\section*{Contact angle of molten solder under a liquid flux, from angles measured in gas}

I want the contact angle of a solder drop that sits on a pad beneath a liquid flux. My data are two angles measured in gas, one for the solder and one for the flux on the same pad surface, together with the tensions of the three fluid interfaces. The target is
\begin{equation}
\gamma_{LF}\cos\theta_{LF}=\gamma_{LV}\cos\theta_{LV}-\gamma_{FV}\cos\theta_{FV}. \label{target}
\end{equation}
I derive Young's equation for one drop, apply it three times, and then ask what the minus sign does to the angle itself.

\section*{Premises and conventions}

The letters are $S$ for the solid pad, $L$ for molten solder, $F$ for liquid flux and $V$ for gas. I write $\gamma_{ij}=\gamma_{ji}$ for the excess free energy per area of the interface between $i$ and $j$. The angle $\theta_{AB}$ belongs to a drop of $A$ surrounded by $B$ and is measured through $A$. So $\theta_{LV}$ and $\theta_{LF}$ are measured through the solder, and $\theta_{FV}$ is measured through the flux.

I assume the following.
\begin{enumerate}
\item The pad is flat, horizontal, rigid, smooth and uniform. The contact line moves over it without pinning, and I assign no energy to the line itself.
\item The temperature is the same in all three configurations and the solder is liquid. Solder, flux and gas do not mix, and the two liquids are incompressible.
\item Each $\gamma_{ij}$ is a constant. The fluid interfaces are clean, so $\gamma_{LV}$ is the tension of solder without an oxide skin.
\item The solid surface is the same in all three configurations. The flux removes no oxide and leaves no deposit, its vapour does not adsorb on the dry pad, and the solder neither dissolves the pad nor reacts with it. Hence $\gamma_{SV}$, $\gamma_{SL}$ and $\gamma_{SF}$ are three fixed numbers.
\item Each angle is an equilibrium angle between $0$ and $\pi$. In the third configuration the solder drop lies wholly beneath a wide flux layer with a flat top, so $S$, $L$ and $F$ are the phases that meet at its contact line.
\end{enumerate}

\section*{Free energy of one drop}

I take a drop of $A$ in a surrounding fluid $B$. It is symmetric about a vertical axis. With $r$ the distance from the axis and $z$ the height above the pad, I describe its surface by a curve $(r(t),z(t))$. The curve starts at the apex, $t=0$ and $r=0$, and ends at the contact line, $t=1$, $r=a$ and $z=0$. The height falls steadily along it, while $r$ may pass through a maximum, so drops with obtuse angles are included. A prime denotes $d/dt$, and $s'=\sqrt{r'^2+z'^2}$.

A ring of the surface has area $2\pi r s'\,dt$. A horizontal slice of the drop has volume $\pi r^2|dz|=-\pi r^2z'\,dt$, because $z'$ is negative. The fluid area and the volume are therefore
\begin{equation}
\mathcal A=\int_0^1 2\pi r s'\,dt,\qquad
\mathcal V=-\int_0^1\pi r^2z'\,dt .
\end{equation}

The drop covers an area $\pi a^2$ of the pad, where an interface $SA$ has replaced an interface $SB$. This costs $(\gamma_{SA}-\gamma_{SB})\pi a^2$. With $\Delta\rho=\rho_A-\rho_B$ and gravitational acceleration $g$, the gravitational energy is $g\,\Delta\rho$ times the integral of $z$ over the drop, since liquid $A$ displaces fluid $B$. At fixed drop volume the level of a surrounding flux layer does not change, so its top surface adds a constant, which I drop.

I impose the fixed volume with a multiplier $\lambda$ and make stationary
\begin{equation}
E^*=\int_0^1\mathcal L\,dt+(\gamma_{SA}-\gamma_{SB})\pi a^2, \label{functional}
\end{equation}
\begin{equation}
\mathcal L=2\pi\gamma_{AB}\,r s'-\pi r^2z'\,(g\,\Delta\rho\,z-\lambda).
\end{equation}

\section*{Condition at the contact line}

I vary the curve by $\delta r(t)$ and $\delta z(t)$. Integration by parts gives
\begin{align}
\delta E^*={}&\int_0^1\left[\left(\frac{\partial\mathcal L}{\partial r}-\frac{d}{dt}\frac{\partial\mathcal L}{\partial r'}\right)\delta r+\left(\frac{\partial\mathcal L}{\partial z}-\frac{d}{dt}\frac{\partial\mathcal L}{\partial z'}\right)\delta z\right]dt\nonumber\\
&+\left[\frac{\partial\mathcal L}{\partial r'}\delta r+\frac{\partial\mathcal L}{\partial z'}\delta z\right]_0^1+2\pi a(\gamma_{SA}-\gamma_{SB})\,\delta a .
\end{align}

First I hold the contact line still. The variations inside the interval are arbitrary, so both round brackets vanish. They express the balance of capillary and hydrostatic pressure along the free surface. I then release the contact line, and the end terms remain.

At the apex $\delta r=0$, because the curve starts on the axis. The factor multiplying $\delta z$ there is
\begin{equation}
\frac{\partial\mathcal L}{\partial z'}=2\pi\gamma_{AB}\,r\frac{z'}{s'}-\pi r^2(g\,\Delta\rho\,z-\lambda),
\end{equation}
which vanishes at $r=0$. At the contact line $\delta z=0$, because the line stays on the pad, and $\delta r=\delta a$. The gravity and volume terms contain no $r'$, so they contribute nothing to the remaining factor:
\begin{equation}
\frac{\partial\mathcal L}{\partial r'}=2\pi\gamma_{AB}\,r\,\frac{r'}{s'} .
\end{equation}

I now relate $r'/s'$ to the angle. From the contact line, the direction along the pad into the drop is $(-1,0)$. The direction up the free surface is $(-r',-z')/s'$, since the curve is traversed downward. The angle between these directions is $\theta_{AB}$, and their scalar product gives
\begin{equation}
\cos\theta_{AB}=\frac{r'}{s'} .
\end{equation}
The sign is right for both kinds of drop: for an acute angle the curve reaches the pad while moving outward, $r'>0$, and for an obtuse angle while moving inward, $r'<0$.

The end terms add up to
\begin{equation}
\delta E^*=2\pi a\left(\gamma_{AB}\cos\theta_{AB}+\gamma_{SA}-\gamma_{SB}\right)\delta a .
\end{equation}
This must vanish for $\delta a$ of either sign, so
\begin{equation}
\gamma_{SB}-\gamma_{SA}=\gamma_{AB}\cos\theta_{AB}. \label{young}
\end{equation}
This is Young's equation, with gravity kept in the derivation.

\section*{Minimum and limits, from a spherical cap}

Equation \eqref{young} is a stationarity condition. To see that it marks a minimum, and when a finite angle exists, I take a drop without gravity and compare spherical caps of equal volume. Let $R$ be the radius of the sphere, $c=\cos\theta$ and
\begin{equation}
k=\frac{\gamma_{SB}-\gamma_{SA}}{\gamma_{AB}} .
\end{equation}
The cap has free area $2\pi R^2(1-c)$, base area $\pi R^2(1-c^2)$ and volume
\begin{equation}
\mathcal V=\frac{\pi R^3}{3}(1-c)^2(2+c).
\end{equation}
Its interfacial energy, relative to the bare pad, is
\begin{equation}
E=\pi\gamma_{AB}R^2(1-c)\left[2-k(1+c)\right].
\end{equation}
I eliminate $R$ with the volume and obtain
\begin{equation}
E=\pi\gamma_{AB}\left(\frac{3\mathcal V}{\pi}\right)^{2/3}f(c),\qquad
f(c)=\frac{2-k(1+c)}{(1-c)^{1/3}(2+c)^{2/3}} . \label{cap}
\end{equation}

To differentiate $f$, I first collect the terms that come from its denominator:
\begin{equation}
\frac{1}{3(1-c)}-\frac{2}{3(2+c)}=\frac{c}{(1-c)(2+c)} .
\end{equation}
The numerator of $f$ contributes $-k$ in place of $2-k(1+c)$. Over the common denominator the two contributions combine to
\begin{equation}
c\,[2-k(1+c)]-k(1-c)(2+c)=2(c-k),
\end{equation}
and therefore
\begin{equation}
\frac{df}{dc}=\frac{2(c-k)}{(1-c)^{4/3}(2+c)^{5/3}} . \label{slope}
\end{equation}

For $-1<k<1$ the slope is negative below $c=k$ and positive above it. The cap therefore has a single energy minimum, at $\cos\theta=k$, in agreement with \eqref{young}. For $k\ge1$ the energy falls all the way towards $c=1$, and the drop spreads without reaching a finite angle. For $k\le-1$ the energy falls all the way towards $c=-1$, and the contact area shrinks to zero.

\section*{Three drops on one surface}

I apply \eqref{young} to solder in gas, flux in gas and solder in flux, in that order:
\begin{align}
\gamma_{SV}-\gamma_{SL}&=\gamma_{LV}\cos\theta_{LV}, \label{one}\\
\gamma_{SV}-\gamma_{SF}&=\gamma_{FV}\cos\theta_{FV}, \label{two}\\
\gamma_{SF}-\gamma_{SL}&=\gamma_{LF}\cos\theta_{LF}. \label{three}
\end{align}
By premise 4, $\gamma_{SV}$ in \eqref{one} and $\gamma_{SV}$ in \eqref{two} are the same number. When I subtract \eqref{two} from \eqref{one} it cancels:
\begin{equation}
\gamma_{SF}-\gamma_{SL}=\gamma_{LV}\cos\theta_{LV}-\gamma_{FV}\cos\theta_{FV}.
\end{equation}
The same premise makes the left side equal to the left side of \eqref{three}. Equating the right sides gives \eqref{target}. The three solid tensions have dropped out, so I need none of them separately.

For the angle I divide by $\gamma_{LF}$:
\begin{equation}
\theta_{LF}=\arccos\frac{\gamma_{LV}\cos\theta_{LV}-\gamma_{FV}\cos\theta_{FV}}{\gamma_{LF}} . \label{angle}
\end{equation}
The fraction is the $k$ of the submerged drop. If it lies outside the interval from $-1$ to $1$, the limits found from \eqref{slope} apply and there is no angle to compute.

One boundary case needs care. If the flux spreads completely on the dry pad, \eqref{two} is replaced by $\gamma_{SV}-\gamma_{SF}\ge\gamma_{FV}$. The same subtraction then gives a bound,
\begin{equation}
\gamma_{LF}\cos\theta_{LF}\le\gamma_{LV}\cos\theta_{LV}-\gamma_{FV}.
\end{equation}
Inserting $\theta_{FV}=0$ in \eqref{angle} then gives a lower bound on the solder angle under flux.

\section*{What the flux opposes}

I define the wetting tension
\begin{equation}
\tau_{AB}=\gamma_{AB}\cos\theta_{AB}=\gamma_{SB}-\gamma_{SA}.
\end{equation}
It is the solid-surface energy released per area when $A$ replaces $B$ on the pad. In these terms \eqref{target} reads
\begin{equation}
\tau_{LF}=\tau_{LV}-\tau_{FV}. \label{tau}
\end{equation}
A flux that wets the pad, $\cos\theta_{FV}>0$, has $\tau_{FV}>0$. It lowers the wetting tension of the solder, because the solder must displace a liquid that the pad prefers to gas. In this sense a flux that wets the pad and leaves the solid surface unchanged opposes solder wetting.

The contact angle needs a separate argument, because the flux also replaces $\gamma_{LV}$ by $\gamma_{LF}$. For $\cos\theta_{LV}\ne0$ I subtract $\cos\theta_{LV}$ from the cosine in \eqref{angle}:
\begin{equation}
\cos\theta_{LF}-\cos\theta_{LV}=\frac{\cos\theta_{LV}}{\gamma_{LF}}\left(\gamma^*-\gamma_{LF}\right),\qquad
\gamma^*=\gamma_{LV}-\gamma_{FV}\frac{\cos\theta_{FV}}{\cos\theta_{LV}} . \label{threshold}
\end{equation}
Suppose the solder angle in gas is acute. Then the flux raises the angle if $\gamma_{LF}>\gamma^*$ and lowers it if $\gamma_{LF}<\gamma^*$. In the second case, if $\cos\theta_{FV}>0$, the wetting tension has still fallen, but the solder interface has become cheap enough to more than compensate. If the solder angle in gas is obtuse, the two inequalities change places.

I can name a condition under which the angle cannot fall. Let $\cos\theta_{FV}\ge\cos\theta_{LV}>0$, so that the flux has the smaller or equal angle in gas. Let also
\begin{equation}
\gamma_{LF}+\gamma_{FV}\ge\gamma_{LV}, \label{nospread}
\end{equation}
which says that coating bare solder with a flux layer does not lower the energy. Then
\begin{equation}
\gamma_{LF}\ge\gamma_{LV}-\gamma_{FV}\ge\gamma_{LV}-\gamma_{FV}\frac{\cos\theta_{FV}}{\cos\theta_{LV}}=\gamma^*,
\end{equation}
and \eqref{threshold} gives $\theta_{LF}\ge\theta_{LV}$.

\section*{If the flux does change the pad}

I now drop premise 4 for the submerged drop and let the flux turn the surface $S$ into $S'$, for example by removing oxide. Young's equation under flux becomes
\begin{equation}
\tau'_{LF}=\gamma_{S'F}-\gamma_{S'L}.
\end{equation}
With $\Delta=\tau'_{LF}-(\gamma_{SF}-\gamma_{SL})$ and the two gas angles still measured on $S$, I find
\begin{equation}
\tau'_{LF}-\tau_{LV}=\Delta-\tau_{FV}.
\end{equation}
The flux raises the wetting tension above its value in gas when $\Delta>\tau_{FV}$. The gas angles on $S$ do not contain $\Delta$, so they do not predict this case. If both gas angles are measured on $S'$ instead, all three equations refer to one surface again and \eqref{target} holds for $S'$.

\section*{Propagation of reading errors}

I differentiate \eqref{target} and solve for the change in the predicted angle:
\begin{align}
d\theta_{LF}=\frac{1}{\gamma_{LF}\sin\theta_{LF}}\big(&\gamma_{LV}\sin\theta_{LV}\,d\theta_{LV}-\gamma_{FV}\sin\theta_{FV}\,d\theta_{FV}\nonumber\\
&+\cos\theta_{LF}\,d\gamma_{LF}-\cos\theta_{LV}\,d\gamma_{LV}+\cos\theta_{FV}\,d\gamma_{FV}\big). \label{errors}
\end{align}
The two angle errors enter with opposite signs. An overestimate of the solder angle in gas raises the prediction, and an overestimate of an acute or obtuse flux angle lowers it.

\section*{Numerical illustration: indium on gold under a glycol-based flux}

I use a model system of this kind: $L$ stands for molten indium, $S$ for a gold pad held inert by premise 4, and $F$ for a glycol-based flux. All tensions and gas angles below are assumed, so the results belong to the model and are not material data for these substances.

The assumed tensions in gas are $\gamma_{LV}=$ 0.55 N/m and $\gamma_{FV}=$ 0.04 N/m. The assumed angles in gas are $\theta_{LV}=$ 60$^\circ$ and $\theta_{FV}=$ 20$^\circ$. For the solder--flux tension I assume two alternatives, $\gamma_{LF}=$ 0.52 N/m in case A and $\gamma_{LF}=$ 0.45 N/m in case B.

The wetting tensions in gas are $\tau_{LV}=$ 0.275 N/m and $\tau_{FV}=$ 0.0376 N/m. Equation \eqref{tau} gives $\tau_{LF}=$ 0.237 N/m in both cases, below $\tau_{LV}$. Equation \eqref{angle} then gives the angles under flux:

\begin{center}
\begin{tabular}{lcc}
 & case A & case B\\
\hline
$\gamma_{LF}$ (N/m) & 0.52 & 0.45\\
$\cos\theta_{LF}$ & 0.457 & 0.528\\
$\theta_{LF}$ (degrees) & 62.8 & 58.2
\end{tabular}
\end{center}

The threshold from \eqref{threshold} is $\gamma^*=$ 0.475 N/m and lies between the two assumed values of $\gamma_{LF}$. In case A the angle rises above its value in gas. This case satisfies \eqref{nospread}, and the flux has the smaller gas angle, so the rise is the one that the inequality requires. In case B the angle falls although the wetting tension is the same as in case A. This case violates \eqref{nospread}.

The solder--flux tension $\gamma_{LF}$ is varied in the plot of \eqref{angle}, with $\gamma_{LV}=$ 0.55 N/m, $\gamma_{FV}=$ 0.04 N/m, $\theta_{LV}=$ 60$^\circ$ and $\theta_{FV}=$ 20$^\circ$ held fixed. The angle under flux rises with $\gamma_{LF}$ and crosses its value in gas at $\gamma^*$, with case B below the crossing and case A above it.

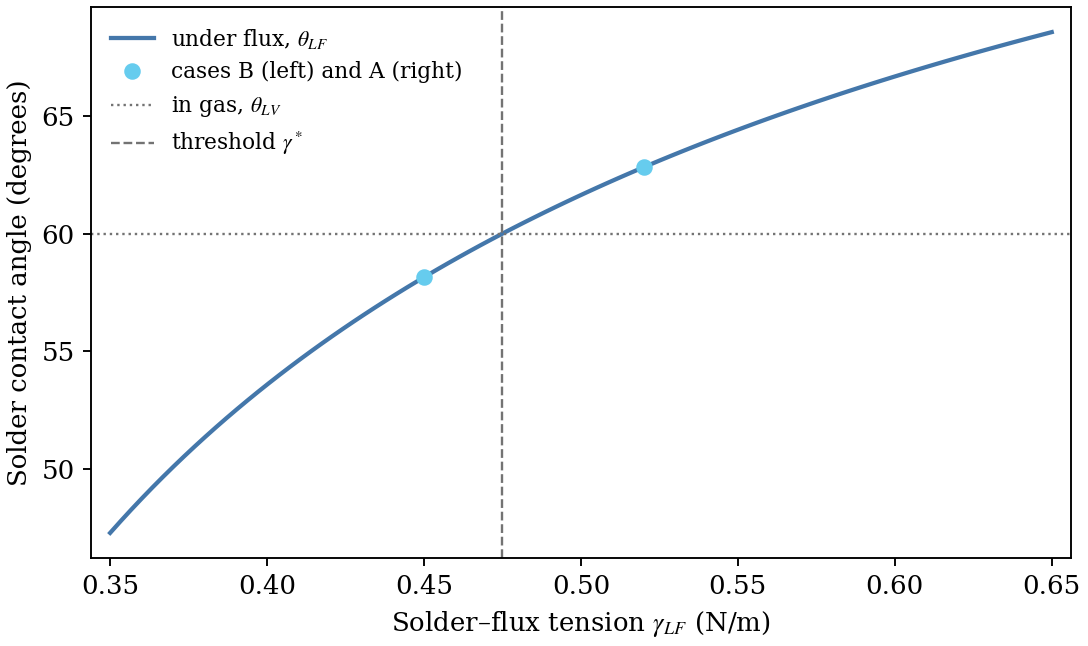

As a check on case A, I minimise the cap energy \eqref{cap} numerically with $k=\tau_{LF}/\gamma_{LF}$. The minimum lies at 62.8$^\circ$, in agreement with the table. From \eqref{errors}, a small error in $\theta_{LV}$ enters the predicted angle of case A multiplied by 1.03.

For this model pad, the unchanged surface thus costs the solder 0.0376 N/m of wetting tension under flux, and the solder--flux tension decides whether the contact angle rises to 62.8$^\circ$ or falls to 58.2$^\circ$.